# Why does one Λ equation give every first derivative of the coupled-cluster energy, and why is the result additive?

## Question

The coupled-cluster (CC) energy $E=\langle0|e^{-T}He^{T}|0\rangle$ is not stationary in the amplitudes, so its derivative seems to need the response of $T$ to each perturbation separately. How does a single linear system for an operator $\Lambda$ replace all these responses? And if $\Lambda$ contains disconnected terms, how can the derivative be additive for separated fragments? I would like to see two different derivations, with their assumptions, and a case small enough to follow, such as Be in a 2s2p space.

## Answer

You can obtain $\Lambda$ as a set of Lagrange multipliers or as a left eigenvector of the transformed Hamiltonian. Either construction removes the amplitude response from the derivative. For separated fragments, the part of $\Lambda$ that involves both fragments has zero overlap with what an additive perturbation produces from the reference, so it drops out.

### Conventions and statement

All quantities are real. The reference $|0\rangle$ is a determinant. An excitation operator $\tau_\mu$ moves electrons from occupied to virtual spin orbitals, and the determinants $|\mu\rangle=\tau_\mu|0\rangle$ are orthonormal. The $\tau_\mu$ commute with one another, and $\langle0|\tau_\mu=0$. Fix a set of *retained* excitations, such as the doubles (CCD) or the singles and doubles (CCSD), and let $\mu,\nu$ run over it. With

$$T=\sum_\mu t_\mu\tau_\mu,\qquad \Lambda=\sum_\mu\lambda_\mu\tau_\mu^\dagger,\qquad \bar H=e^{-T}He^{T},$$

the CC equations are

$$E=\langle0|\bar H|0\rangle,\qquad \Omega_\mu=\langle\mu|\bar H|0\rangle=0.\tag{1}$$

The Hamiltonian depends smoothly on a parameter $x$, and we differentiate at $x_0$. It is written in orthonormal orbitals, so all dependence on $x$, including that of a moving basis, sits in its integrals. Orbital relaxation is put into the Hamiltonian too:

$$H(x,\kappa)=e^{-\hat\kappa}H(x)e^{\hat\kappa},\qquad \hat\kappa=\sum_k\kappa_kG_k.$$

Each $G_k=c_r^\dagger c_i-c_i^\dagger c_r$ rotates an occupied orbital $i$ into a virtual orbital $r$. We choose $\kappa=0$ at $x_0$, where therefore $\partial H/\partial\kappa_k=[H,G_k]$. The Hartree–Fock conditions and their Hessian are

$$f_k=\frac{\partial\langle0|H(x,\kappa)|0\rangle}{\partial\kappa_k}=0,\qquad C_{kl}=\frac{\partial f_k}{\partial\kappa_l}.\tag{2}$$

$H^x$ and $f^x$ denote partial derivatives at fixed $\kappa$. $E^x$ and dotted quantities are total derivatives along the solution. Define

$$\eta_\nu=\langle0|[\bar H,\tau_\nu]|0\rangle,\qquad J_{\mu\nu}=\langle\mu|[\bar H,\tau_\nu]|0\rangle,$$

$$\langle O\rangle_\Lambda=\langle0|(1+\Lambda)e^{-T}Oe^{T}|0\rangle,\qquad g_k=\langle[H,G_k]\rangle_\Lambda.$$

The claim is that if $\Lambda$ solves

$$\langle0|(1+\Lambda)[\bar H,\tau_\nu]|0\rangle=0,\quad\text{that is,}\quad J^{\mathsf T}\lambda=-\eta,\tag{3}$$

then for any perturbation

$$E^x=\langle H^x\rangle_\Lambda+z^{\mathsf T}f^x,\qquad C^{\mathsf T}z=-g.\tag{4}$$

The term $z^{\mathsf T}f^x$ is the orbital response.

**Separated fragments** means the following. The orbitals divide between $A$ and $B$, the reference is a product, and $H=H_A+H_B$ for all $x$ near $x_0$, each term acting on its own fragment and conserving its electron number. The retained excitations are those of $A$, those of $B$, and *mixed* ones that involve orbitals of both.

The fragment solutions then solve the whole problem. A rotation between fragments changes their electron numbers, so its $f_k$ vanishes. With $T=T_A+T_B$ we have $\bar H=\bar H_A+\bar H_B$, and each term leaves the other fragment in its reference, so every mixed $\Omega_\mu$ vanishes. We take this solution, for which $E=E_A+E_B$. What has to be shown is how (4) splits in the same way although $\Lambda$ need not.

### Route 1: make the energy stationary with multipliers

**The Jacobian.** Since $\tau_\nu$ commutes with $T$, we have $\partial e^{\pm T}/\partial t_\nu=\pm\tau_\nu e^{\pm T}$, and hence

$$\frac{\partial\bar H}{\partial t_\nu}=[\bar H,\tau_\nu].$$

Thus $\eta_\nu=\partial E/\partial t_\nu$, and $J_{\mu\nu}=\partial\Omega_\mu/\partial t_\nu$ is the CC Jacobian. Assume that $J$ and $C$ are nonsingular. Because $f$ does not depend on $t$, the Jacobian of the combined system (1), (2) is block triangular with diagonal blocks $J$ and $C$. The implicit function theorem then gives smooth functions $t(x)$ and $\kappa(x)$.

**The Lagrangian.** Attach one multiplier to each constraint:

$$L=E+\lambda^{\mathsf T}\Omega+z^{\mathsf T}f=\langle0|(1+\Lambda)e^{-T}He^{T}|0\rangle+z^{\mathsf T}f.$$

Stationarity in $\lambda$ and $z$ returns (1) and (2). On their solution $L=E$, whatever values the multipliers have. We use this freedom to make $L$ stationary in the remaining variables:

$$\frac{\partial L}{\partial t_\nu}=\langle0|(1+\Lambda)[\bar H,\tau_\nu]|0\rangle=\eta_\nu+\sum_\mu\lambda_\mu J_{\mu\nu}=0,$$

$$\frac{\partial L}{\partial\kappa_k}=g_k+\sum_l z_lC_{lk}=0.$$

The first line is (3). The sum runs over the first index of $J$, which is why the transpose appears. The second line is the equation for $z$ in (4), and it is solved after the first because $g$ contains $\Lambda$. Both are linear, both have unique solutions, and neither contains $H^x$.

**The derivative.** Hold the multipliers at their values for $x_0$ and differentiate $E(x)=L$ along the solution:

$$E^x=\frac{\partial L}{\partial x}+\sum_\nu\frac{\partial L}{\partial t_\nu}\dot t_\nu+\sum_k\frac{\partial L}{\partial\kappa_k}\dot\kappa_k.$$

Both sums vanish at $x_0$. The explicit derivative is $\langle H^x\rangle_\Lambda+z^{\mathsf T}f^x$, which proves (4).

**Additivity.** Let $a$ be a retained excitation of $A$. The commutator $[\bar H,\tau_a]=[\bar H_A,\tau_a]$ leaves $B$ in its reference, so $J_{\mu a}=0$ unless $\mu$ belongs to $A$. Equation (3) with $\nu=a$ is therefore the equation of the isolated fragment, and the same holds for $B$. These zeros make $J$ block triangular, so the fragment blocks are nonsingular and

$$\Lambda=\Lambda_A+\Lambda_B+\Lambda_{\rm mix},$$

with $\Lambda_A$ and $\Lambda_B$ those of the isolated fragments.

To find $\Lambda_{\rm mix}$, take a retained mixed excitation that conserves each fragment's electron number. It is a product $\tau_a\tau_b$ of excitations of $A$ and $B$, which need not themselves be retained. For an omitted factor, set its $\lambda$ to zero and define its $\eta$ by the same formula as for a retained one. The commutator is

$$[\bar H,\tau_a\tau_b]=[\bar H_A,\tau_a]\tau_b+\tau_a[\bar H_B,\tau_b].$$

Acting on $|0\rangle$, this has no reference component. Its projection on $\langle a|$ is $\eta_b$, its projection on $\langle b|$ is $\eta_a$, and those on the other unmixed determinants vanish. Equation (3) becomes

$$\sum_{\mu\ \rm mixed}\lambda_\mu J_{\mu,ab}=-\lambda_a\eta_b-\eta_a\lambda_b.\tag{5}$$

For a mixed excitation that changes the fragments' electron numbers, the commutator acting on $|0\rangle$ has no reference or unmixed component, so the corresponding right side is zero. The right side of (5) is therefore the source of $\Lambda_{\rm mix}$. It is disconnected: each term is a product of factors from fragments that do not interact.

Now let $O_A$ act on $A$ and conserve its electron number. Then $e^{-T}O_Ae^{T}|0\rangle=e^{-T_A}O_Ae^{T_A}|0\rangle$ has $B$ in its reference, so it is orthogonal to every bra in $\langle0|\Lambda_B$ and $\langle0|\Lambda_{\rm mix}$. Hence

$$\langle O_A\rangle_\Lambda=\langle O_A\rangle_{\Lambda_A}.\tag{6}$$

With $O_A=H_A^x$ and its counterpart on $B$, the first term of (4) is additive.

For the orbital term, $C$ has no elements between rotations within $A$ and rotations within $B$, because the reference energy is a sum. By electron-number conservation it has none between either kind and an interfragment rotation, and $f^x$ vanishes for interfragment rotations. By (6), $g_k$ has its isolated value for each rotation within a fragment. The corresponding $z_k$ are thus those of the isolated fragments, and (4) gives $E^x=E_A^x+E_B^x$.

### Route 2: use the left eigenvector of the transformed Hamiltonian

This route uses no multipliers and no stationarity condition. Let $P$ project on the space spanned by $|0\rangle$ and the retained determinants. Assume **closure**: for retained $\mu$ and $\nu$, the bra $\langle\mu|\tau_\nu$ lies in that space, which includes the case that it is zero.

**The eigenvalue problem.** Equations (1) say that $P\bar H|0\rangle=E|0\rangle$. In other words, $|0\rangle$ is a right eigenvector of the nonsymmetric matrix $M=P\bar HP$. Assume that $E$ is an algebraically simple eigenvalue. Its left eigenvector $\langle\ell|$ is then unique up to scale and not orthogonal to $|0\rangle$. Normalising it to $\langle\ell|0\rangle=1$ *defines* $\Lambda$:

$$\langle\ell|=\langle0|(1+\Lambda),\qquad \langle\ell|M=E\langle\ell|.$$

Since $\tau_\nu|0\rangle$ lies in the retained space, the left eigenvalue equation gives

$$\langle\ell|\bar H\tau_\nu|0\rangle=E\langle\ell|\tau_\nu|0\rangle.$$

By closure $\langle\ell|\tau_\nu=\langle\ell|\tau_\nu P$, so the right eigenvalue equation gives

$$\langle\ell|\tau_\nu\bar H|0\rangle=E\langle\ell|\tau_\nu|0\rangle.$$

Subtracting the two yields $\langle\ell|[\bar H,\tau_\nu]|0\rangle=0$, which is (3).

The same use of closure gives $\langle\mu|\tau_\nu\bar H|0\rangle=E\delta_{\mu\nu}$. With the reference listed first, the matrix is therefore

$$M=\begin{pmatrix}E&\eta^{\mathsf T}\\0&J+E\,\mathbb 1\end{pmatrix}.\tag{7}$$

Multiplying from the left by the row $(1,\lambda^{\mathsf T})$ turns the eigenvalue equation into $\eta^{\mathsf T}+\lambda^{\mathsf T}J=0$. No perturbation enters, because $M$ is built at $x_0$.

**The derivative.** Assume that $t(x)$ and $\kappa(x)$ are differentiable. Neither $P$ nor $|0\rangle$ depends on $x$, so differentiating the right eigenvalue equation gives

$$P\left(e^{-T}\dot He^{T}+[\bar H,\dot T]\right)|0\rangle=E^x|0\rangle.$$

Multiply by $\langle\ell|$. The operator $\dot T$ is a combination of retained $\tau_\nu$, so its commutator drops out by the subtraction above. What remains is a Hellmann–Feynman theorem with different left and right vectors:

$$E^x=\langle\dot H\rangle_\Lambda,\qquad \dot H=H^x+\sum_k\dot\kappa_k[H,G_k].\tag{8}$$

Differentiating (2) gives $C\dot\kappa=-f^x$. For nonsingular $C$,

$$E^x=\langle H^x\rangle_\Lambda-g^{\mathsf T}C^{-1}f^x.$$

The row $-g^{\mathsf T}C^{-1}$ is independent of the perturbation. Calling it $z^{\mathsf T}$ gives (4).

**Additivity.** Let $|\phi\rangle$ be the reference or a retained excited determinant of $A$, with $B$ unexcited. By the CC equations of $B$, the vector $\bar H_B|\phi\rangle$ equals $E_B|\phi\rangle$ plus determinants in which $\phi$ is combined with an omitted excitation of $B$. None of these is retained: otherwise removing $\phi$ would, by closure, leave a retained excitation of $B$. So $\langle\ell|\bar H_B|\phi\rangle=E_B\langle\ell|\phi\rangle$. Subtract this from $\langle\ell|\bar H|\phi\rangle=E\langle\ell|\phi\rangle$ to get

$$\langle\ell|\bar H_A|\phi\rangle=E_A\langle\ell|\phi\rangle.$$

The part of $\langle\ell|$ with $B$ unexcited is thus a left eigenvector of the fragment matrix $M_A$, with reference coefficient 1. Taking $E_A$ to be simple too, it equals $\langle0|(1+\Lambda_A)$. The same argument applies to $B$.

Each fragment's orbitals follow its own Hartree–Fock solution, so $\dot H=\dot H_A+\dot H_B$. In (8), $\dot H_A$ leaves $B$ unexcited and meets just the part of $\langle\ell|$ found above. It contributes $E_A^x$, orbital response included, and $\dot H_B$ contributes $E_B^x$.

The disconnected terms also have a direct meaning here. If the mixed set consists of all products $\tau_a\tau_b$ of retained excitations, then $M=M_A\otimes\mathbb 1+\mathbb 1\otimes M_B$. Its left eigenvector is a product:

$$1+\Lambda=(1+\Lambda_A)(1+\Lambda_B).\tag{9}$$

The ket factorises through $e^{T_A+T_B}$, with additive $T$. The bra is linear in $\Lambda$, so it needs the term $\Lambda_A\Lambda_B$ to factorise.

### Be in a 2s2p space

Take a model with an inert 1s shell and two electrons in the real orbitals $s,p_1,p_2,p_3$. Assume a one-electron gap $\varepsilon$ of 4 eV, an $s$–$p$ exchange integral $\gamma$ of 1.5 eV, equal direct Coulomb integrals and no $p$–$p$ exchange. All numbers below belong to this model.

A field along axis 3 adds $-x\sum_\sigma(p_{3\sigma}^\dagger s_\sigma+s_\sigma^\dagger p_{3\sigma})$, where $x$ is an energy and $\sigma$ is the spin. The states that couple are $|0\rangle=|s^2\rangle$, the singlet $|S\rangle=|sp_3\rangle$, $|D_1\rangle=|p_3^2\rangle$ and $|D_2\rangle=(|p_1^2\rangle+|p_2^2\rangle)/\sqrt2$. In this order, with the $s^2$ energy as zero,

$$H=\begin{pmatrix}0&-\sqrt2x&\gamma&\sqrt2\gamma\\-\sqrt2x&\varepsilon+\gamma&-\sqrt2x&0\\\gamma&-\sqrt2x&2\varepsilon&0\\\sqrt2\gamma&0&0&2\varepsilon\end{pmatrix}.$$

Normalised symmetry-adapted combinations of excitations serve as the $\tau_\mu$.

**Zero field: one multiplier, two perturbations.** Parity decouples $|S\rangle$ and keeps $f=0$ for every $\varepsilon$ and $\gamma$, so derivatives with respect to these have no orbital term. The reference couples to one double excitation, $\tau|0\rangle=(|D_1\rangle+\sqrt2|D_2\rangle)/\sqrt3$, with matrix element $v=\sqrt3\gamma$. Since $\tau^2=0$,

$$L=vt+\lambda\,(v+2\varepsilon t-vt^2).$$

With $W=\sqrt{\varepsilon^2+3\gamma^2}$, the lower root has

$$t=\frac{\varepsilon-W}{v},\qquad E=\varepsilon-W,\qquad J=2W,\qquad \lambda=-\frac{v}{2W}.$$

Numerically, $t$ is −0.296, $\lambda$ is −0.272 and $E$ is −0.770 eV. The same $\lambda$ gives both derivatives:

$$\frac{\partial L}{\partial\varepsilon}=2\lambda t=1-\frac{\varepsilon}{W},\qquad \frac{\partial L}{\partial\gamma}=\sqrt3\,[t+\lambda(1-t^2)]=-\frac{3\gamma}{W}.$$

They agree with direct differentiation of $\varepsilon-W$. Because $\partial H/\partial\varepsilon$ counts $p$ electrons, the first is the 2p occupation, 0.161. Without $\Lambda$ it would be zero.

**Finite field: the orbital term.** Rotate $s$ into $s\cos\theta+p_3\sin\theta$ for both spins. The reference energy is $2\varepsilon\sin^2\theta+\gamma\sin^22\theta-2x\sin2\theta$, so

$$f=2\varepsilon\sin2\theta+2\gamma\sin4\theta-4x\cos2\theta,$$

$$C=4\varepsilon\cos2\theta+8\gamma\cos4\theta+8x\sin2\theta,\qquad f^x=-4\cos2\theta.$$

For $x_0$ equal to 1 eV, the root of $f$ between $0$ and $\pi/4$ is 0.141 rad, and $C$ is 27.7 eV. In CCD, $T^2=0$, so (1) is the eigenvalue problem of the rotated matrix without its $S$ row and column. Its lowest root is −0.9636 eV. Solving (3) gives multipliers of −0.135 for $D_1$ and −0.215 for $D_2$, and $g$ is 0.788 eV.

| Quantity | Value (dimensionless) |
|---|---|
| $\langle H^x\rangle_\Lambda$ | -0.50863 |
| $z^{\mathsf T}f^x=-gf^x/C$ | 0.10920 |
| $E^x$ from (4) | -0.39943 |
| Central difference of $E$ | -0.39943 |

The central difference uses steps of 0.001 eV to either side, with orbitals and amplitudes solved again at each point.

Equation (4) splits the CCD derivative into $\langle H^x\rangle_\Lambda$ and the orbital term, and the plot follows both as the field $x_0$ varies, with $\varepsilon$ fixed at 4 eV and $\gamma$ at 1.5 eV. Their sum lies on the central difference throughout, although it uses no response of the amplitudes. The term $\langle H^x\rangle_\Lambda$ alone is too negative, and the positive orbital term makes up the difference.

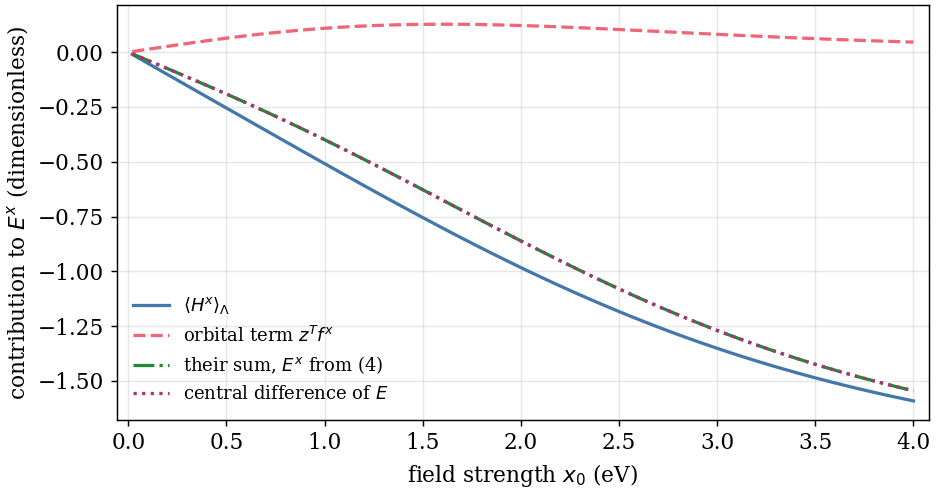

**Two separated atoms: the disconnected term.** Retain excitations that conserve each atom's electron number. At zero field, with the quadruple $\tau_A\tau_B$ included, (5) reads $4W\lambda_{AB}=-2\lambda v$. Hence $\lambda_{AB}=\lambda^2$, as (9) requires.

For CCSD at $x_0$, symmetry leaves one mixed excitation with a source in (5), the product of the two singles $S$. Equation (5) gives $\lambda_{AB}=-\lambda_S\eta_S/J_{SS}$, which is −3.20 × 10⁻⁴, whereas $\lambda_S^2$ is 0.00115. In this truncated set the mixed multiplier is neither zero nor the product.

For one atom CCSD spans the whole matrix, so its energy is independent of $\theta$ and $g=0$. Equation (4) for the pair gives -0.82803, twice the central difference of the one-atom CCSD energy, -0.41401.

### What each route assumes

**Both routes** take a smooth Hamiltonian, a fixed set of commuting excitation operators, solutions of (1) and (2) near $x_0$, and a nonsingular orbital Hessian. If the orbitals are held fixed instead, (2) is not imposed and the $z$ term is absent. Neither route uses a bound on $E$ or requires $e^T|0\rangle$ to be an eigenstate of $H$.

For additivity, both take a product reference, the solution $T=T_A+T_B$, and a perturbation that is a sum of fragment operators. For a product $O_AO_B$, the vector $e^{-T}O_AO_Be^{T}|0\rangle$ can have both fragments excited, and (6) does not remove $\Lambda_{\rm mix}$.

**Route 1** assumes a nonsingular $J$ and derives the smoothness of the solution from it. It does not need closure. Its elimination of the response uses a smooth energy and smooth constraints with a nonsingular Jacobian; the CC form of the energy and constraints supplies the commutator in (3) and the block structure behind additivity.

**Route 2** assumes closure, a differentiable solution and a simple eigenvalue, for the fragments as well as the whole. Closure holds for CCD and for any set containing all excitation ranks up to a maximum. It fails for singles and triples without doubles. There $\langle\mu|\tau_\nu$ can be an omitted double, whose projection on $\bar H|0\rangle$ is not set to zero by (1), so the step to (7) is lost while Route 1 still applies.

When closure holds, (7) gives

$$\det(M-w\,\mathbb 1)=(E-w)\det\!\big(J+(E-w)\mathbb 1\big).$$

The eigenvalues of $J$ are then the other eigenvalues of $M$ minus $E$; in zero-field Be, $J=2W$ is the separation of the levels $\varepsilon\pm W$. Thus $E$ is simple if and only if $J$ is nonsingular, and under that condition the two routes define the same $\Lambda$.